# Pöschl–Teller kernels from SU(2) and SU(1,1)

**Lecturer:** A particle of mass $m$ moves in a potential with length scale $1/a$. We measure energies in $\varepsilon=(\hbar a)^2/2m$ and write $H=\varepsilon h$, where $h$ acts on the dimensionless coordinate $ax$. The kernel $K$ is the integral kernel of $e^{-\tau h}$, with $\tau>0$. The path integral over the imaginary time $\hbar\tau/\varepsilon$ is then $aK$. Our first potential is

$$V(x)=\varepsilon\left[\frac{k^2-\frac14}{\sin^2ax}+\frac{l^2-\frac14}{\cos^2ax}\right],\qquad 0<ax<\frac\pi2 .\tag{1}$$

**Student:** That action is not quadratic. What replaces the Gaussian integration?

**Lecturer:** Free motion on a group, with two of its three coordinates projected out.

## Problem 1. The free kernel on SU(2)

**Lecturer:** With Pauli matrices $\sigma_i$, write a group element in Euler angles as

$$g=e^{i(\psi-\varphi)\sigma_3/2}e^{-i\theta\sigma_2}e^{i(\psi+\varphi)\sigma_3/2}=\begin{pmatrix}\cos\theta\,e^{i\psi}&-\sin\theta\,e^{-i\varphi}\\ \sin\theta\,e^{i\varphi}&\cos\theta\,e^{-i\psi}\end{pmatrix},$$

where $0\le\theta\le\pi/2$ and $\varphi,\psi$ have period $2\pi$. Give the group the metric of the unit three-sphere, with Laplacian $\Delta$. Find the kernel $G$ of $e^{-\tau(1-\Delta)}$ and express it through classical paths.

### Solution

**Student:** The first column of $g$ is a unit vector in $\mathbb C^2$. The metric is therefore $d\theta^2+\sin^2\theta\,d\varphi^2+\cos^2\theta\,d\psi^2$, the volume element is $\sin\theta\cos\theta\,d\theta\,d\varphi\,d\psi$, and the volume is $2\pi^2$. The scalar product of two such vectors gives their distance $\gamma$ on the sphere:

$$\cos\gamma=\sin\theta\sin\theta'\cos(\varphi-\varphi')+\cos\theta\cos\theta'\cos(\psi-\psi').$$

**Lecturer:** By the Peter–Weyl theorem the matrix elements of the spin-$j$ representations form a complete set. On them $-\Delta$ has the Casimir eigenvalue $4j(j+1)$, so $1-\Delta$ has the eigenvalue $M^2$ with $M=2j+1$. The projector onto that level is $M/2\pi^2$ times the character $\sin M\gamma/\sin\gamma$. Hence

$$G=\frac1{2\pi^2}\sum_{M=1}^\infty M\,\frac{\sin M\gamma}{\sin\gamma}\,e^{-\tau M^2}.\tag{2}$$

**Student:** That is a sum over states. Where are the paths?

**Lecturer:** Poisson summation gives

$$\sum_{M\in\mathbb Z}e^{iM\gamma-\tau M^2}=\sqrt{\frac\pi\tau}\sum_{w\in\mathbb Z}e^{-(\gamma+2\pi w)^2/4\tau}.$$

Apply $-\frac12\partial_\gamma$ to both sides and divide by $2\pi^2\sin\gamma$:

$$G=\frac1{(4\pi\tau)^{3/2}}\sum_{w\in\mathbb Z}\frac{\gamma+2\pi w}{\sin\gamma}\,e^{-(\gamma+2\pi w)^2/4\tau}.\tag{3}$$

For $0<\gamma<\pi$ the two points lie on one great circle, and the geodesics joining them have lengths $|\gamma+2\pi w|$. Each exponent is minus the Euclidean action of one geodesic in units of $\hbar$. At $\gamma=0$ and $\gamma=\pi$ we take the limit of the sum.

## Problem 2. Separating two angles

**Lecturer:** For integers $k,l\ge0$, show that a Fourier component of $G$ is the kernel of the potential (1), with $\theta=ax$.

### Solution

**Student:** Put $b=\sqrt{\sin\theta\cos\theta}$. The Laplacian is

$$\Delta=\frac1{b^2}\,\partial_\theta\,b^2\,\partial_\theta+\frac{\partial_\varphi^2}{\sin^2\theta}+\frac{\partial_\psi^2}{\cos^2\theta}.$$

A factor $e^{ik\varphi+il\psi}$ produces $k^2/\sin^2\theta+l^2/\cos^2\theta$ in $-\Delta$. But (1) has $k^2-\frac14$ and $l^2-\frac14$. Are you putting the quarters in by hand?

**Lecturer:** They come from the measure. Your functions are normalised with $b^2d\theta$, while the particle needs $d\theta$. So write $f=e^{ik\varphi+il\psi}u(\theta)/b$ and use

$$\frac1{b^2}\left[b^2\left(\frac ub\right)'\right]'=\frac1b\left(u''-\frac{b''}{b}u\right),\qquad \frac{b''}{b}=-1-\frac1{4\sin^2\theta}-\frac1{4\cos^2\theta}.$$

The last two terms supply the quarters, and the constant cancels the $1$ in $1-\Delta$. Thus $1-\Delta$ acts on $u$ as

$$h_{kl}=-\partial_\theta^2+\frac{k^2-\frac14}{\sin^2\theta}+\frac{l^2-\frac14}{\cos^2\theta}.\tag{4}$$

Since $G$ depends on the two separated angles through their differences, it maps each Fourier sector into itself. Set $\varphi'=\psi'=0$ and restore one factor $b$ at each end point:

$$K_{kl}(\theta,\theta';\tau)=b(\theta)b(\theta')\int_0^{2\pi}\!d\varphi\int_0^{2\pi}\!d\psi\;e^{-ik\varphi-il\psi}\,G.\tag{5}$$

With (3) inserted, this evaluates the path integral for (1) as an integral over free geodesics.

## Problem 3. Levels and Jacobi functions

**Lecturer:** Find the spectral form of $K_{kl}$, and extend it to real $k,l\ge0$.

### Solution

**Student:** For $f$ to stay bounded on the sphere, $u$ must behave as $\sin^{k+1/2}\theta$ at one wall and as $\cos^{l+1/2}\theta$ at the other. I take out both factors and call the remainder $p(z)$, with $z=\cos2\theta$. Then $h_{kl}u=\lambda u$ becomes

$$(1-z^2)p''+[\,l-k-(k+l+2)z\,]p'+\tfrac14[\lambda-(k+l+1)^2]\,p=0.$$

This is Jacobi's equation. It has the polynomial solution $P_n^{(k,l)}$ when the coefficient of $p$ equals $n(n+k+l+1)$, that is, when $\lambda=(2n+k+l+1)^2$. So

$$E_n=\frac{(\hbar a)^2}{2m}(2n+k+l+1)^2,\qquad n=0,1,2,\dots\tag{6}$$

$$u_n=N_n\sin^{k+1/2}\theta\,\cos^{l+1/2}\theta\;P_n^{(k,l)}(\cos2\theta).\tag{7}$$

The Jacobi norm integral, with $|dz|=4\sin\theta\cos\theta\,d\theta$, gives

$$N_n^2=\frac{2(2n+k+l+1)\,n!\,\Gamma(n+k+l+1)}{\Gamma(n+k+1)\,\Gamma(n+l+1)}.$$

**Lecturer:** The Jacobi polynomials are complete for the weight $(1-z)^k(1+z)^l$ on $[-1,1]$, so

$$K_{kl}=\sum_{n=0}^\infty u_n(\theta)u_n(\theta')\,e^{-\tau(2n+k+l+1)^2}.\tag{8}$$

Comparison with (2) shows that the projection keeps the representations with $2j=2n+k+l$. For a check take $k=1$, $l=2$, the end points 0.6 and 0.9, and $\tau$ = 0.3. Numerical integration of (5) with the geodesic sum (3) gives 0.0109415, and the series (8) gives 0.0109415.

**Student:** Fourier indices are integers. Why should (8) survive when $k$ is not?

**Lecturer:** Your substitution is an algebraic identity in $k$ and $l$, and the polynomials remain complete for real $k,l\ge0$. What we must add is a boundary condition. For $k<1$ the second solution at $\theta=0$, which behaves as $\theta^{1/2-k}$, or as $\theta^{1/2}\ln\theta$ for $k=0$, is also square integrable. We exclude it as part of the definition of $H$, and do the same at the other wall. With that premise, (6) to (8) hold for real $k,l\ge0$.

## Problem 4. The noncompact group

**Lecturer:** An element of SU(1,1) has rows $(\zeta,\xi^*)$ and $(\xi,\zeta^*)$, with $|\zeta|^2-|\xi|^2=1$. Put $\zeta=\cosh\rho\,e^{i\psi}$ and $\xi=\sinh\rho\,e^{i\varphi}$, and use the invariant metric $|d\xi|^2-|d\zeta|^2$. Separate the two angles, and find bound states of

$$V(x)=-\frac{(\hbar a)^2}{2m}\,\frac{s(s+1)}{\cosh^2ax},\qquad s>0,\tag{9}$$

on the whole line, with $\rho=ax$.

### Solution

**Student:** The metric is $d\rho^2+\sinh^2\rho\,d\varphi^2-\cosh^2\rho\,d\psi^2$. With $b=\sqrt{\sinh\rho\cosh\rho}$ this time, its Laplace–Beltrami operator is

$$\Box=\frac1{b^2}\,\partial_\rho\,b^2\,\partial_\rho+\frac{\partial_\varphi^2}{\sinh^2\rho}-\frac{\partial_\psi^2}{\cosh^2\rho},$$

and $b''/b=1-1/(4\sinh^2\rho)+1/(4\cosh^2\rho)$. For $f=e^{ik\varphi+il\psi}u/b$, the operator $-\Box-1$ therefore acts on $u$ as

$$\tilde h_{kl}=-\partial_\rho^2+\frac{k^2-\frac14}{\sinh^2\rho}-\frac{l^2-\frac14}{\cosh^2\rho}.\tag{10}$$

Here I object. The metric is indefinite, and the well deepens without limit as $l$ grows. Then $-\Box$ is unbounded below, and $e^{\tau\Box}$ is not a bounded operator.

**Lecturer:** So we separate first and exponentiate afterwards, at fixed $k$ and $l$. For (9) we need $k^2=\frac14$, and there (10) is bounded below by the minimum of its potential.

The eigenfunctions follow from Problem 3. The substitution $\theta=i\rho$ turns (4) into $-\tilde h_{kl}$, and both operators are unchanged by $l\to-l$. Making both replacements in (7), and calling the degree $\nu$, gives

$$u_\nu\propto\sinh^{k+1/2}\rho\,\cosh^{1/2-l}\rho\;P_\nu^{(k,-l)}(\cosh2\rho),\qquad \tilde h_{kl}u_\nu=-\kappa^2u_\nu,\tag{11}$$

with $\kappa=l-k-1-2\nu$. For $\kappa>0$ this function decays as $e^{-\kappa\rho}$.

**Student:** But $\rho$ is a radius, and (9) lives on the whole line.

**Lecturer:** Equation (11) is again an algebraic identity in $k$ and $l$. Choose $l=s+\frac12$, so that $l^2-\frac14=s(s+1)$, and $k=\mp\frac12$, so that the barrier at the origin vanishes. For $k=-\frac12$ the function (11) continues smoothly to an even function, with $\kappa=s-2\nu$. For $k=+\frac12$ it continues to an odd function, with $\kappa=s-2\nu-1$. Labelling these by $n=2\nu$ and $n=2\nu+1$ merges the two series:

$$E_n=-\frac{(\hbar a)^2}{2m}(s-n)^2,\qquad n=0,1,2,\dots,\quad n<s.\tag{12}$$

## Problem 5. No further levels, and no reflection

**Lecturer:** Write $h_s=-\partial_\rho^2-s(s+1)\operatorname{sech}^2\rho$. Show that (12) lists all its negative levels, and that for integer $s$ the well does not reflect.

### Solution

**Student:** The first claim does need a proof. We have finitely many polynomials now, so their completeness cannot be invoked.

**Lecturer:** Define $A_s=\partial_\rho+s\tanh\rho$, with adjoint $A_s^\dagger=-\partial_\rho+s\tanh\rho$. Multiplying out gives

$$A_s^\dagger A_s=h_s+s^2,\qquad A_sA_s^\dagger=h_{s-1}+s^2.\tag{13}$$

The solution $\operatorname{sech}^s\rho$ of $A_su=0$ is the ground state, with eigenvalue $-s^2$. Any other bound state $u$, with eigenvalue $\lambda<0$, has $\|A_su\|^2=(\lambda+s^2)\|u\|^2>0$. By (13), $A_su$ is a bound state of $h_{s-1}$ with the same eigenvalue.

Repeat the step until the parameter lies in $(-1,0]$. There the potential is non-negative and has no negative level. So $u$ must have been annihilated at some step $n<s$, which means $\lambda=-(s-n)^2$.

**Student:** For integer $s$ that descent ends at the free operator $h_0$. Since (13) implies $h_sA_s^\dagger=A_s^\dagger h_{s-1}$, I can climb back from a plane wave. The function $A_s^\dagger\cdots A_1^\dagger e^{iq\rho}$ solves the equation for $h_s$ with eigenvalue $q^2$. But why should a varying potential send nothing back?

**Lecturer:** Differentiating and multiplying by $\tanh\rho$ turns $e^{iq\rho}$ into $e^{iq\rho}$ times a polynomial in $\tanh\rho$. That polynomial tends to a constant at each end, so no term $e^{-iq\rho}$ appears. As $\rho\to\pm\infty$, the factor $A_j^\dagger$ multiplies the wave by $-iq\pm j$. For $q>0$ the reflection amplitude is therefore zero, and the ratio of the two constants is the transmission amplitude

$$t_s(q)=\prod_{j=1}^s\frac{q+ij}{q-ij},\qquad |t_s|=1.\tag{14}$$

Its poles at $q=ij$ have $q^2=-j^2$, which reproduces the levels (12).

## Problem 6. The kernel for $s=1$

**Lecturer:** Sum the bound state and the continuum of $h_1$ in closed form.

### Solution

**Student:** The normalised states are

$$u_0=\frac{\operatorname{sech}\rho}{\sqrt2},\qquad v_q=\frac{(\tanh\rho-iq)\,e^{iq\rho}}{\sqrt{2\pi(1+q^2)}},\quad q\in\mathbb R,$$

with eigenvalues $-1$ and $q^2$. How do I know that they are complete?

**Lecturer:** By (13), $A_1A_1^\dagger=1-\partial_\rho^2\ge1$. The polar decomposition then shows that $A_1^\dagger(A_1A_1^\dagger)^{-1/2}$ maps the square-integrable functions isometrically onto the orthogonal complement of $u_0$. It sends the normalised plane waves to the $v_q$.

Now put $d=\rho-\rho'$ and $S=\operatorname{sech}\rho\operatorname{sech}\rho'$. The addition theorems give $1-\tanh\rho\tanh\rho'=S\cosh d$ and $\tanh\rho-\tanh\rho'=S\sinh d$, so

$$v_q(\rho)v_q^*(\rho')=\frac{e^{iqd}}{2\pi}\left[1-S\,\frac{\cosh d-iq\sinh d}{1+q^2}\right].$$

The first term yields the free kernel $K_0=e^{-d^2/4\tau}/\sqrt{4\pi\tau}$. Including the bound state, we have $K_1=K_0+Se^\tau(\frac12-B)$, where

$$B=\int_{-\infty}^\infty\frac{dq}{2\pi}\,e^{iqd-\tau(1+q^2)}\,\frac{\cosh d-iq\sinh d}{1+q^2}.$$

**Student:** A derivative with respect to $\tau$ removes the denominator and leaves a Gaussian integral:

$$-\partial_\tau B=e^{-\tau}K_0\left(\cosh d+\frac{d\sinh d}{2\tau}\right).$$

The right side is the $\tau$ derivative of $\frac14(\operatorname{erf}y_++\operatorname{erf}y_-)$, with $y_\pm=\sqrt\tau\pm d/(2\sqrt\tau)$. As $\tau\to\infty$ that expression tends to $\frac12$ and $B$ tends to zero, which fixes the constant of integration:

$$K_1=\frac{e^{-d^2/4\tau}}{\sqrt{4\pi\tau}}+\frac{e^\tau\,(\operatorname{erf}y_++\operatorname{erf}y_-)}{4\cosh\rho\cosh\rho'}.\tag{15}$$

## Problem 7. The modes of a fluxon

**Lecturer:** Model a long Nb Josephson junction as an infinite, undamped and unbiased strip of width $W$, with a phase difference $\chi(x,t)$ that is uniform across the width. Let $J_c$ be the critical current density, $C$ the capacitance per area, $\Lambda$ the magnetic thickness, and $\bar\Phi=\hbar/2e$. The Lagrangian of the model is

$$L=W\int dx\left[\frac{C\bar\Phi^2}{2}\chi_t^2-\frac{\bar\Phi^2}{2\mu_0\Lambda}\chi_x^2-\bar\Phi J_c(1-\cos\chi)\right].$$

Take the assumed values $J_c$ = 100 A/cm², $C$ = 0.05 F/m², $\Lambda$ = 200 nm and $W$ = 2 µm. The numbers that follow belong to this model and are not data on niobium. Find the small oscillations about a fluxon at rest, and follow a narrow-band wave packet at 60 GHz through it.

### Solution

**Student:** I introduce the scales

$$\lambda_J=\sqrt{\frac{\bar\Phi}{\mu_0\Lambda J_c}},\qquad \omega_p=\sqrt{\frac{J_c}{\bar\Phi C}},\qquad E_J=\bar\Phi J_cW\lambda_J,$$

and put $\rho=x/\lambda_J$. The equation of motion becomes $\omega_p^{-2}\chi_{tt}-\chi_{\rho\rho}+\sin\chi=0$. The fluxon is the static solution $\chi_0=4\arctan e^\rho$, whose phase advances by $2\pi$. It has $\chi_0'=2\operatorname{sech}\rho$ and $\cos\chi_0=1-2\operatorname{sech}^2\rho$, so its energy is $E_J\int4\operatorname{sech}^2\rho\,d\rho=8E_J$.

To first order in a deviation $\eta(\rho)e^{-i\omega t}$ from $\chi_0$,

$$(-\partial_\rho^2+\cos\chi_0)\,\eta=(h_1+1)\,\eta=\frac{\omega^2}{\omega_p^2}\,\eta.\tag{16}$$

That is the well (9) with $a=1/\lambda_J$ and $s=1$. Wouldn't a different critical current spoil the integer?

**Lecturer:** All four parameters have gone into the three scales, so $s=1$ holds for any values they take. The single level of (12) gives $\omega=0$. Its eigenfunction $u_0$ is proportional to $\chi_0'$, so it is a displacement of the fluxon. The continuum has $\omega=\omega_p\sqrt{1+q^2}$, and by Problem 5 there is no mode between zero and $\omega_p$.

The model has $\lambda_J$ = 36.2 µm, a gap $\omega_p/2\pi$ = 39.2 GHz, and a fluxon energy of 1.19 eV.

**Student:** If nothing is reflected, how can a wave reveal the fluxon at all?

**Lecturer:** Through its phase. By (14), $t_1=e^{i\delta}$ with $\delta=2\arctan(1/q)$. The transmitted packet is centred where $q\rho+\delta-\omega t$ is stationary in $q$, so it runs ahead of a free packet by

$$\Delta x=-\lambda_J\frac{d\delta}{dq}=\frac{2\lambda_J}{1+q^2}=2\lambda_J\frac{\omega_p^2}{\omega^2}.$$

At 60 GHz we get $q$ = 1.16, $\delta$ = 1.43 rad and $\Delta x$ = 30.9 µm.

## Problem 8. Counting the modes and their thermal noise

**Lecturer:** Use the kernel to find how the fluxon changes the number of continuum modes. Then find the variance of the phase at $T$ = 4 K. Assume the classical Gibbs distribution for the quadratic energy $\frac12E_J\int\eta\,(h_1+1)\,\eta\,d\rho$, and fix the fluxon's position by requiring the real deviation $\eta$ to be orthogonal to $u_0$.

### Solution

**Student:** The kernel of $e^{-\tau(h_1+1)}$ is $e^{-\tau}K_1$. I set $\rho'=\rho$ in (15) and remove the zero mode by subtracting $u_0^2$. The continuum part is

$$e^{-\tau}K_1-u_0^2=\frac{e^{-\tau}}{\sqrt{4\pi\tau}}-\tfrac12\operatorname{sech}^2\rho\;\operatorname{erfc}\sqrt\tau.\tag{17}$$

The first term belongs to the junction without a fluxon. The second integrates over $\rho$ to $-\operatorname{erfc}\sqrt\tau$, which tends to $-1$ as $\tau\to0$. So the continuum loses one mode, and that balances the zero mode.

**Lecturer:** The covariance of the Gaussian distribution is $k_BT/E_J$ times the inverse of $h_1+1$ on the continuum. The diagonal of that inverse is the integral of (17) over $\tau$ from zero to infinity. The first term integrates to $\frac12$, and so does $\operatorname{erfc}\sqrt\tau$. Hence

$$\langle\eta^2(x)\rangle=\frac{k_BT}{2E_J}\left[1-\frac12\operatorname{sech}^2\frac{x}{\lambda_J}\right].\tag{18}$$

**Student:** The fluxon makes an attractive well. Shouldn't the phase fluctuate more there?

**Lecturer:** The state that the well binds is the displacement, and we have fixed it. Each remaining mode has $2\pi|v_q|^2=1-\operatorname{sech}^2\rho/(1+q^2)$, which is smallest at the centre. By (18), the variance there is half its value far from the fluxon. In the model junction the root-mean-square phase fluctuation is 0.0340 rad far away and 0.0241 rad at the centre.

The variance (18) is a thermal sum over the continuum modes, so we plot it in units of $k_BT/2E_J$ against $\rho=x/\lambda_J$, together with $2\pi|v_q|^2$ for $q=0$, $\frac12$ and $2$. Every mode is suppressed within a few $\lambda_J$ of the fluxon: the one with $q=0$ vanishes at the centre, while shorter waves have a shallower dip. The variance has a dip of the same shape and falls to $\frac12$ at the centre.

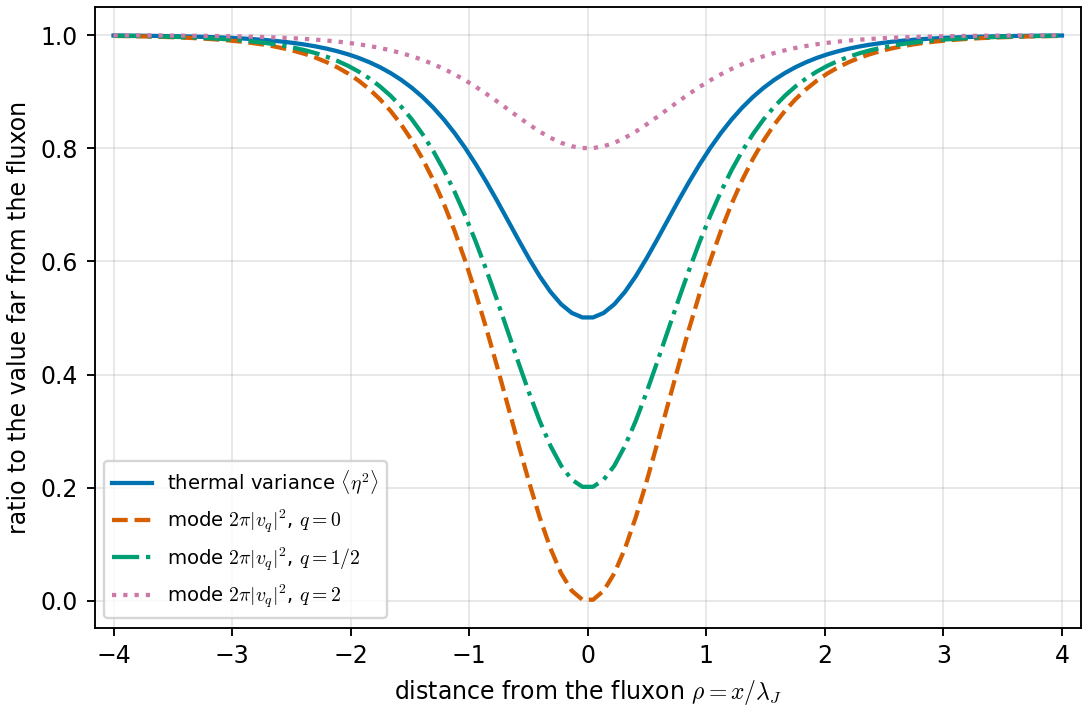

